# Rotational invariants and second moments of a crystal field: limits and scaling

## Statement

An ion with configuration $l^N$ lies in the static field

$$V=\sum_{k,q}B_{kq}C_{kq},\qquad C_{kq}=\sqrt{\frac{4\pi}{2k+1}}\sum_{i=1}^{N}Y_{kq}(\theta_i,\phi_i),$$

in Wybourne normalisation with Condon–Shortley phases, so that $B_{k,-q}=(-1)^qB_{kq}^*$. Parity and the triangle rule leave even $k\le 2l$. The term $k=0$ shifts all levels equally and is dropped. Variances count each state once.

The quantities

$$S_k^2=\frac{1}{2k+1}\sum_q|B_{kq}|^2$$

are independent of the choice of axes. For one electron without spin–orbit coupling, the level variance is

$$\sigma_l^2=(2l+1)\sum_kS_k^2\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2.\tag{1}$$

For a multiplet $J$, with levels taken to first order in $V$, it is

$$\sigma^2=\sum_kc_kS_k^2,\qquad c_k=\frac{|\langle J\|C_k\|J\rangle|^2}{2J+1}.\tag{2}$$

Neither sum has cross terms between ranks. An octahedral $d$ shell has $\sigma_l^2=24(Dq)^2$, where $10Dq$ is its splitting.

## Proof

A rotation transforms the $B_{kq}$ of one rank by a unitary Wigner matrix, which preserves $S_k$. Reduced elements are defined by the Wigner–Eckart theorem in the form

$$\langle JM|C_{kq}|J'M'\rangle=(-1)^{J-M}\begin{pmatrix}J&k&J'\\-M&q&M'\end{pmatrix}\langle J\|C_k\|J'\rangle.$$

The product of two such $3j$ symbols, summed over $M$ and $M'$, is $\delta_{kk'}\delta_{qq'}/(2k+1)$ when the triangle rule is met. The block $V_{JJ'}$ between two multiplets therefore obeys

$$\operatorname{Tr}(V_{JJ'}V_{J'J})=\sum_kS_k^2\,|\langle J\|C_k\|J'\rangle|^2.\tag{3}$$

The same orthogonality with $k'=0$ gives $\operatorname{Tr}V_{JJ}=0$. Setting $J'=J$ in (3) and dividing by $2J+1$ proves (2). Equation (1) follows on replacing $J$ by $l$ and using

$$\langle l\|C_k\|l\rangle=(-1)^l(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}.$$

An octahedral field referred to a fourfold axis has $B_{40}=21Dq$ and $B_{4,\pm4}=\sqrt{5/14}\,B_{40}$. Referred to a threefold axis, it has $B_{40}=-14Dq$ and $B_{4,\pm3}=\pm\sqrt{10/7}\,B_{40}$. Both give $S_4^2=84(Dq)^2$. The squared $3j$ symbol is $2/35$, so (1) yields $24(Dq)^2$, the variance of three orbitals at $-4Dq$ and two at $6Dq$.

## Coefficients for $^4I_{9/2}$

Model Nd³⁺ as the Russell–Saunders term $^4I$ of $4f^3$, with $L=6$ and spin $S=3/2$, and exclude mixing with other terms. The state $M_L=6$, $M_S=3/2$ is one determinant with $m=3,2,1$. The one-electron diagonal elements of $C_{k0}$ are even in $m$ and sum to zero, so these three add to minus half the $m=0$ element. Hence

$$\langle L\|C_k\|L\rangle=-\frac72\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^2\Big/\begin{pmatrix}6&k&6\\-6&0&6\end{pmatrix}.$$

Recoupling with the spin gives

$$\langle J\|C_k\|J'\rangle=(-1)^{L+S+J'+k}\sqrt{(2J+1)(2J'+1)}\begin{Bmatrix}L&J&S\\J'&L&k\end{Bmatrix}\langle L\|C_k\|L\rangle.$$

For $J=9/2$ the coefficients are $c_2$ = 0.0245, $c_4$ = 0.0240 and $c_6$ = 0.123.

## Dimensional analysis

The $c_k$ are pure numbers, so $\sigma$ is homogeneous of degree one in the energies $B_{kq}$. Define the partial widths $u_k=\sqrt{c_k}\,S_k$ and the weights $w_k=u_k^2/\sigma^2$, which sum to one. By (2), the distribution of a given $S_k$ over $q$ drops out of $\sigma$. At first order in $V$, the remaining dimensionless parameters of $\sigma$ are the ratios of the $u_k$.

The overall first-order splitting $W$ of the five Kramers doublets is bounded by

$$\frac{5}{\sqrt6}\,\sigma\le W\le\sqrt{10}\,\sigma.$$

For the upper bound, the two extreme doublets contribute at least $W^2/2$ to the sum of squared deviations, $5\sigma^2$. For the lower bound, the variance is convex in each level, so at fixed $W$ it peaks with two doublets at one end and three at the other, where it equals $6W^2/25$.

## Strength of one rank

Let $u_r^2=\sigma^2-u_k^2$ collect the other ranks, and put $x=u_k/u_r$. Then $\sigma=u_r\sqrt{1+x^2}$, and the binomial series gives

$$\sigma=\begin{cases}u_r\left[1+\tfrac12x^2+O(x^4)\right],&x\ll1,\\ u_k\left[1+\tfrac12x^{-2}+O(x^{-4})\right],&x\gg1.\end{cases}\tag{4}$$

The crossover $x=1$ lies at $S_k=S_k^{\times}=u_r/\sqrt{c_k}$. A weak component of a rank that the field previously lacked thus changes $\sigma$ at second order, although it can move individual levels at first order.

## Ligand distance

Assume that the field comes from point charges outside the electron cloud, and that their cage dilates uniformly at a fixed radial wavefunction. The multipole expansion makes each $B_{kq}$ a pure number times $e^2\langle r^k\rangle/(4\pi\varepsilon_0R^{k+1})$, where $R$ is the size of the cage. With $\rho=R/R_0$ and the $u_k$, $w_k$ taken at the reference size $R_0$,

$$\sigma^2(\rho)=u_2^2\rho^{-6}+u_4^2\rho^{-10}+u_6^2\rho^{-14}.$$

Neighbouring ranks contribute equally at $\rho_{46}=\sqrt{u_6/u_4}$ and $\rho_{24}=\sqrt{u_4/u_2}$. If $\rho_{46}<\rho_{24}$, rank 4 is the largest contribution between these points. Factoring out the leading term gives

$$\sigma=\begin{cases}u_6\rho^{-7}\left[1+\tfrac12(\rho/\rho_{46})^4+O(\rho^8)\right],&\text{small }\rho,\\ u_2\rho^{-3}\left[1+\tfrac12(\rho_{24}/\rho)^4+O(\rho^{-8})\right],&\text{large }\rho.\end{cases}$$

The first line requires that the charges remain outside the cloud.

Near $\rho=1$, put $\epsilon=\ln\rho$ and expand $\tfrac12\ln\sum_kw_ke^{-2(k+1)\epsilon}$:

$$\ln\frac{\sigma(\rho)}{\sigma(1)}=-n\epsilon+v\epsilon^2+O(\epsilon^3),$$

$$n=\sum_k(k+1)w_k,\qquad v=\sum_k(k+1-n)^2w_k.$$

The local exponent $n$ lies between 3 and 7. Since $v\ge0$, it cannot rise on dilation.

## Spin–orbit coupling

Take $H=V+\lambda\,\mathbf L\cdot\mathbf S$, with $\lambda>0$, on the 52 states of the term.

**The whole term.** For any $\lambda$, its variance is

$$\sigma_{\rm tot}^2=\sigma_L^2+\tfrac13L(L+1)S(S+1)\lambda^2=\sigma_L^2+\tfrac{105}{2}\lambda^2,$$

where $\sigma_L^2$ is (2) with $J$ replaced by $L$. The cross term vanishes because $V$ does not act on spin and the spin matrices are traceless. The last term follows from $\operatorname{Tr}(L_aL_b)=\delta_{ab}L(L+1)(2L+1)/3$ and its counterpart for spin.

The crossover is $\lambda_c=\sigma_L\sqrt{2/105}$, and the expansions (4) apply with $x=\lambda/\lambda_c$. At small $\lambda$, $\sigma_{\rm tot}\simeq\sigma_L[1+\lambda^2/(2\lambda_c^2)]$. At large $\lambda$, $\sigma_{\rm tot}\simeq\sqrt{105/2}\,\lambda\,[1+\lambda_c^2/(2\lambda^2)]$.

**The lowest multiplet at large $\lambda$.** The multiplets $J'=11/2,\,13/2,\,15/2$ lie above $J=9/2$ by $\lambda d_{J'}$, with $d_{J'}=[J'(J'+1)-J(J+1)]/2$. Measured from the unperturbed multiplet, degenerate perturbation theory gives

$$H_{\rm eff}=V_{JJ}-\sum_{J'\ne J}\frac{V_{JJ'}V_{J'J}}{\lambda d_{J'}}+O(V^3/\lambda^2).$$

Its trace, with (3), gives the leading shift of the centroid:

$$\delta=-\frac{1}{(2J+1)\lambda}\sum_{J'\ne J}\sum_k\frac{S_k^2\,|\langle J\|C_k\|J'\rangle|^2}{d_{J'}}.\tag{5}$$

This shift is downward and is fixed by the $S_k$. The cross term in $\operatorname{Tr}H_{\rm eff}^2$ gives the corrected width:

$$\sigma_{\rm mix}=\sigma\left[1-\frac{\kappa}{\lambda}+O(V^2/\lambda^2)\right],\qquad\kappa=\sum_{J'\ne J}\frac{\operatorname{Tr}(V_{JJ}V_{JJ'}V_{J'J})}{(2J+1)\,\sigma^2d_{J'}}.\tag{6}$$

Reversing $V$ reverses $\kappa$ and preserves every $S_k$. The three invariants therefore do not determine the leading correction to (2).

## Numbers for two model sites

Two model sites take the place of real hosts such as Y₃Al₅O₁₂ and LiYF₄: site A is orthorhombic and site B tetragonal. Both have an assumed $\lambda$ of 300 cm⁻¹ and the assumed real parameters below, in cm⁻¹, at $\rho=1$. The results belong to the models and not to either crystal.

| Site | $B_{20}$ | $B_{22}$ | $B_{40}$ | $B_{42}$ | $B_{44}$ | $B_{60}$ | $B_{62}$ | $B_{64}$ | $B_{66}$ |
|---|---|---|---|---|---|---|---|---|---|
| A | 500 | 100 | −100 | −2000 | −1000 | −1100 | −700 | 1200 | −400 |
| B | 400 | 0 | −1000 | 0 | −1200 | −100 | 0 | −1100 | 0 |

In the next table, "diagonalised" refers to the ten lowest eigenvalues of the full matrix $H$.

| Quantity | Site A | Site B |
|---|---|---|
| $S_2,\ S_4,\ S_6$ (cm⁻¹) | 232, 1050, 644 | 179, 657, 432 |
| $w_2,\ w_4,\ w_6$ | 0.017, 0.339, 0.645 | 0.023, 0.304, 0.673 |
| $\sigma$ (cm⁻¹) | 281 | 185 |
| $W$ (cm⁻¹) | 799 | 565 |
| $S_2^{\times}$ (cm⁻¹) | 1780 | 1170 |
| $n,\ v$ | 6.26, 1.07 | 6.30, 1.09 |
| $\rho_{46},\ \rho_{24}$ | 1.17, 2.12 | 1.22, 1.91 |
| $\lambda_c$ (cm⁻¹) | 63.4 | 42.0 |
| $\kappa$ (cm⁻¹) | −5.61 | −5.02 |
| Centroid shift from (5) (cm⁻¹) | −68.0 | −30.1 |
| Centroid shift, diagonalised (cm⁻¹) | −60.5 | −28.6 |
| Width from (6) (cm⁻¹) | 286 | 188 |
| Width, diagonalised (cm⁻¹) | 283 | 187 |

At both sites $S_4$ is the largest invariant, yet rank 6 supplies more than half the variance, because $c_6/c_4$ = 5.11. Rank 2 lies in the small-$x$ regime of (4): removing it lowers $\sigma$ by 0.84 % at A and 1.2 % at B.

Both sites lie on the spin–orbit side of the crossover, with $\lambda/\lambda_c$ = 4.73 at A and 7.14 at B. The ratio of their widths, A to B, is 1.52 from the invariants and 1.51 after diagonalisation.

The diagonalised width of the lowest multiplet at site A is compared in the figure with the corrected width (6) and the first-order $\sigma$ from (2), as $\lambda$ varies at fixed $B_{kq}$. At large $\lambda$ the two curves merge and approach $\sigma$ = 281 cm⁻¹ from above, since $\kappa<0$. At the assumed $\lambda$ of 300 cm⁻¹, higher orders cancel part of the leading correction, so (6) gives 286 cm⁻¹ against the diagonalised 283 cm⁻¹.

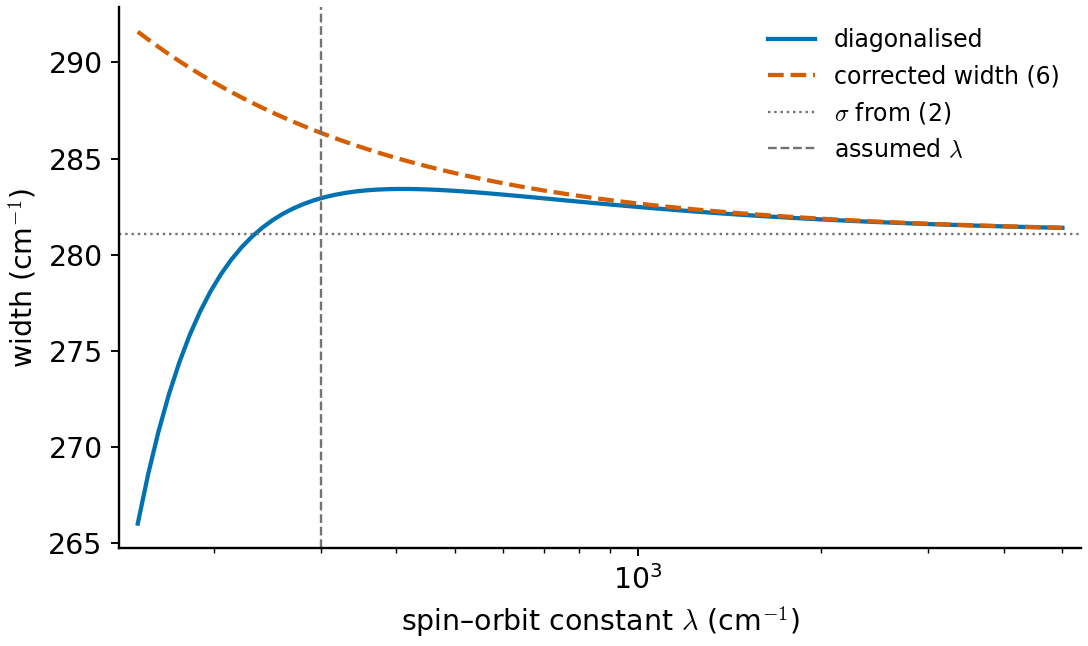

